Strain acts on a gradient-dependent exchange energy in two ways: it dilutes the density and changes the distances over which the density varies. Take a model density, a cosine along $z$, that is carried along by the strain with the orbital coefficients frozen. The maps show changes at points that move with the material. Green squares and blue triangles mark the same two strains in every panel.

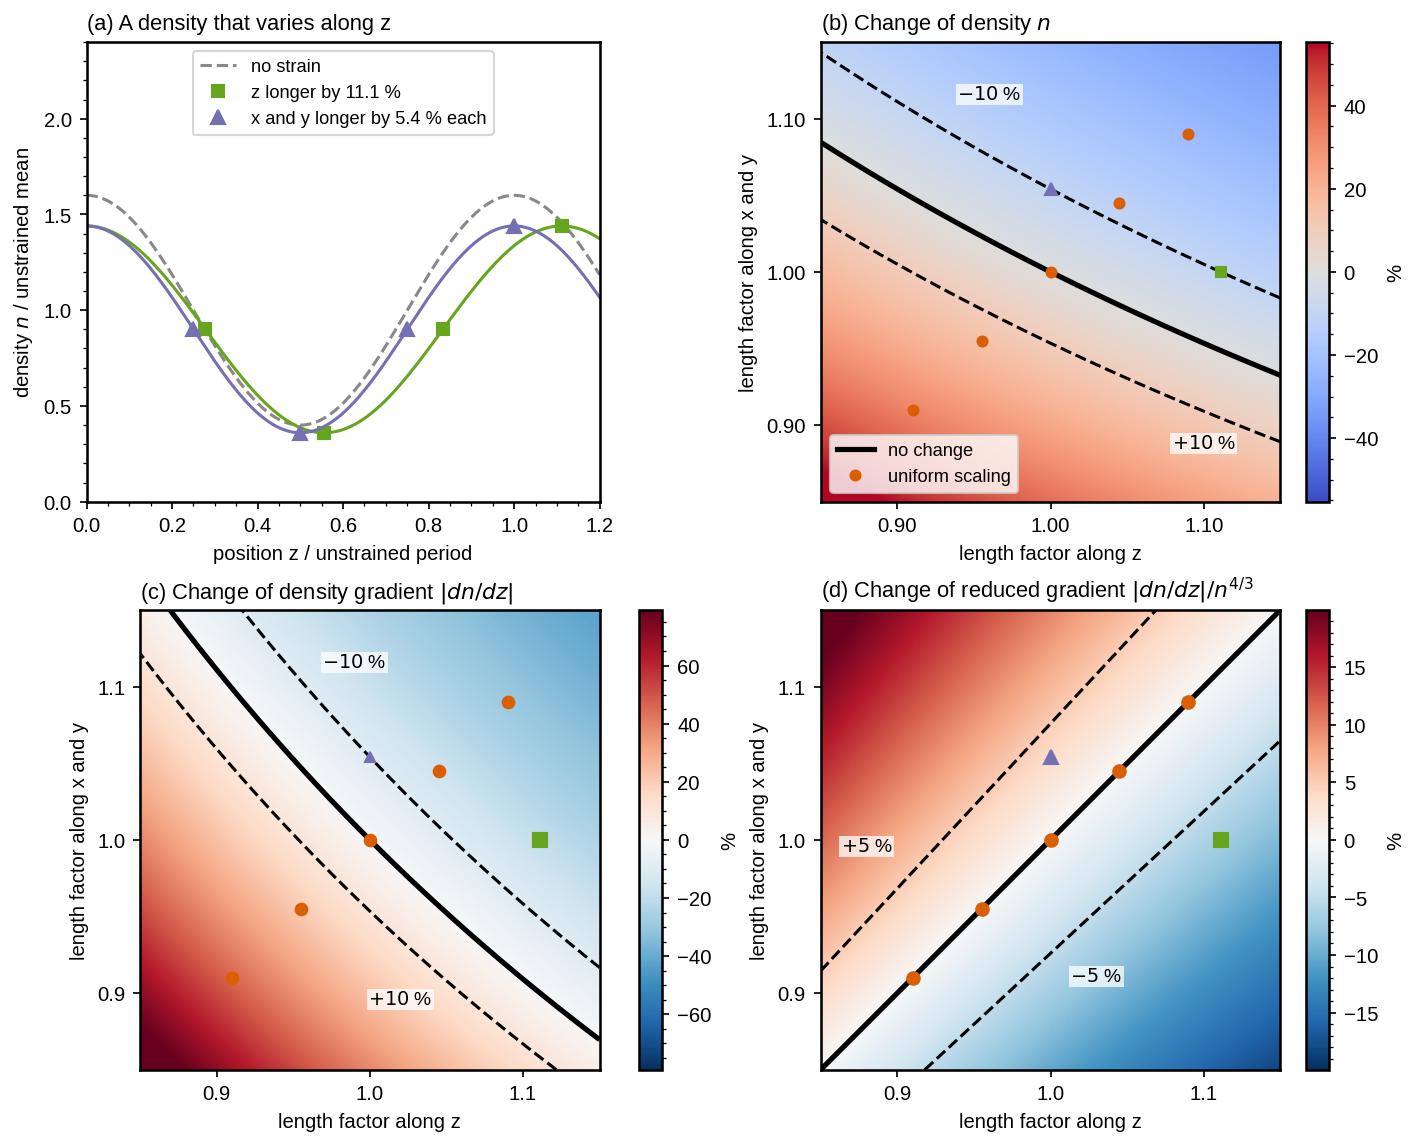

**Exercise**

Let $E_x=-C\int n^{4/3}F_x(s)\,d^3r$, with $C>0$ and $s\propto|dn/dz|/n^{4/3}$. In LDA $F_x=1$; in PBE $F_x$ rises with $s$.

1. From the peak heights and periods in panel (a), find the steepest slope of each solid curve relative to the dashed one.
2. Use panel (b) to decide whether LDA exchange distinguishes the square from the triangle.
3. Near the unstrained point, how much must $x$ and $y$ each shrink to compensate a 1 % stretch along $z$, first in panel (b), then in panel (c)? Explain the difference.
4. With panel (d), decide which of the two marked strains has the lower PBE exchange energy. By what factor does this energy change from the unstrained state to the topmost orange point?

**Solution**

**1.** Both solid curves peak at about 1.44 instead of 1.6, a factor of 0.90. The triangle curve keeps its period, so its slope factor is also 0.90. The square curve has a period of 1.11, which gives $0.90/1.11\approx0.81$.

**2.** Both markers lie on the same dashed contour. The density factor is therefore equal, and so is the volume, since the electron number is fixed. Each density value fills the same volume in both cases, so LDA exchange can't tell them apart.

**3.** The slope of the solid line at $(1,1)$ gives the answer. In (b) it is $-\tfrac12$: each in-plane length shrinks by 0.5 %, because two lengths share the compensation of the volume. In (c) it is $-1$: each must shrink by 1 %. Stretching $z$ now counts twice, once through dilution and once through the longer distance between density values.

**4.** The triangle lies on the positive side of the solid line, the square on the negative side. The slopes from step 1 confirm this:

$$\frac{0.90}{0.90^{4/3}}\approx1.04,\qquad \frac{0.81}{0.90^{4/3}}\approx0.93.$$

In-plane stretching thus raises $s$ although it lowers the gradient: $n^{4/3}$ falls faster. Volume and densities agree between the two strains, so the larger $F_x$ gives the triangle the lower PBE exchange energy. For this density, the exchange stress is therefore isotropic in LDA but not in PBE.

The orange points follow the solid line, so $s$ and $F_x$ stay fixed. The topmost point has length factor $\lambda\approx1.09$. Volume contributes $\lambda^3$ and $n^{4/3}$ contributes $\lambda^{-4}$, hence

$$\frac{E_x(\lambda)}{E_x(1)}=\frac1\lambda\approx0.92,$$

the same factor as in LDA. Under uniform scaling, the gradient dependence leaves the scaling law of exchange unchanged.